# Buckling and unequal contacts: where the gap closes

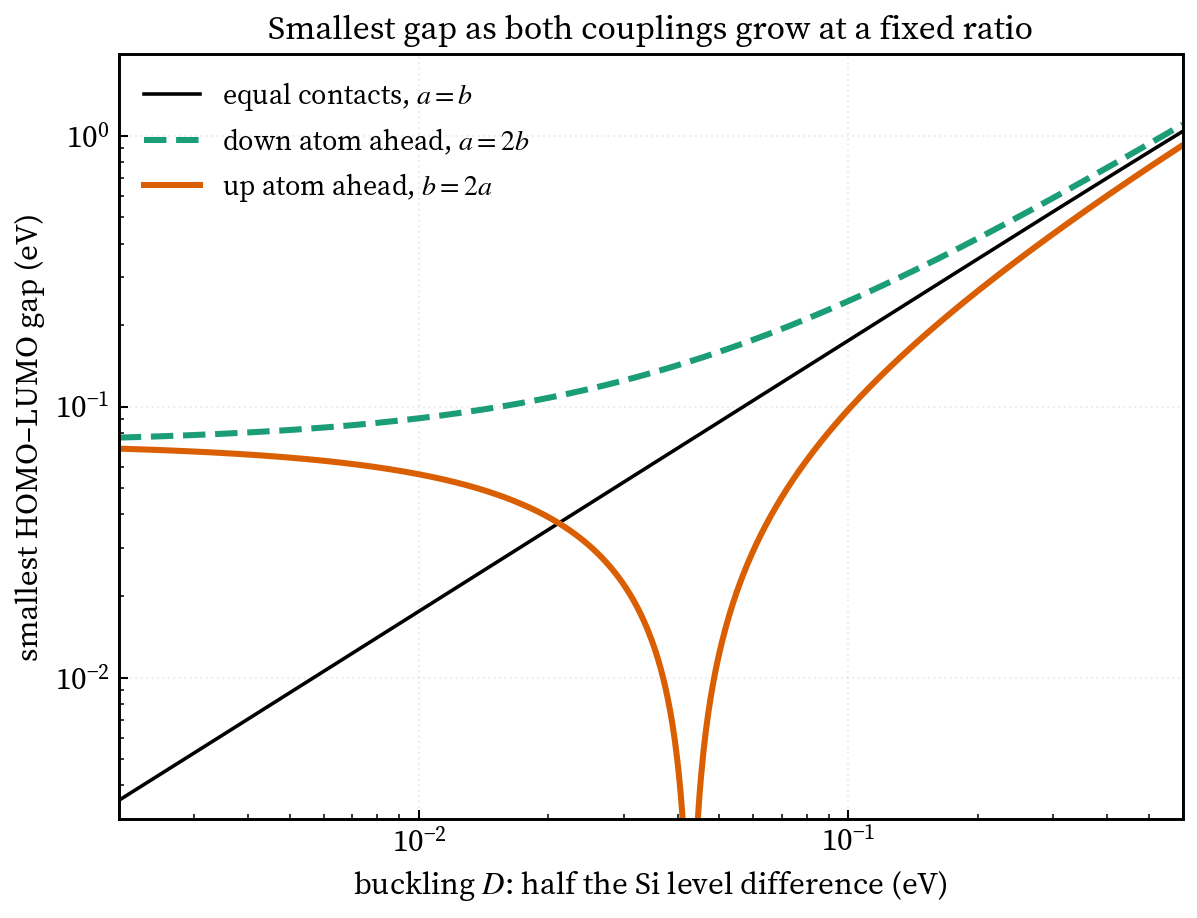

*Ethylene bonds to a silicon dimer in a four-orbital, one-electron model. Coupling $a$ joins the down atom to its carbon, $b$ the up atom. The silicon levels lie at $+D$ (down) and $-D$ (up). Each point is the smallest gap found as $\sqrt{ab}$ runs from 0.85 to 1.35 eV.*

**1. Black line, anywhere.** One decade across gives one decade up, so the gap is proportional to $D$. Divide a height by its $D$ and you get about 1.8. With equal contacts, only a flat dimer closes the gap.

**2. Orange dip.** Here the gap closes on a buckled dimer. Call this position $D^*$ and read it off the axis. The contacts themselves shift the silicon levels: ethylene's filled π level lies nearer to them than its empty π\* level, and pushes them up. The up atom has the lower level and the stronger contact, so it rises more. At $D^*$ this cancels the buckling.

**3. Black–orange crossing.** Compare its $D$ with $D^*$: it is close to half. The gap measures distance from a closing point, and here the two curves are almost equally far from theirs, at $0$ and $D^*$.

**4. Teal curve, left half.** It levels off, yet on linear axes it would be nearly straight. From about 0.077 eV at $D=0.002$ eV it reaches about 0.24 eV at $D=0.1$ eV, a slope of 1.7. Extended backwards, it hits zero near $D=-0.04$ eV, the mirror image of the orange dip. A logarithmic axis has no room for that point. With the down atom ahead, contact raises the level that is already higher, so buckling and contact add.

**5. Right edge.** The curves draw together only as ratios; teal and orange still differ by nearly 0.2 eV. Which contact order is safer depends on a chosen input: carbon levels centred 0.5 eV above the silicon ones. Reverse that offset, and teal and orange exchange roles.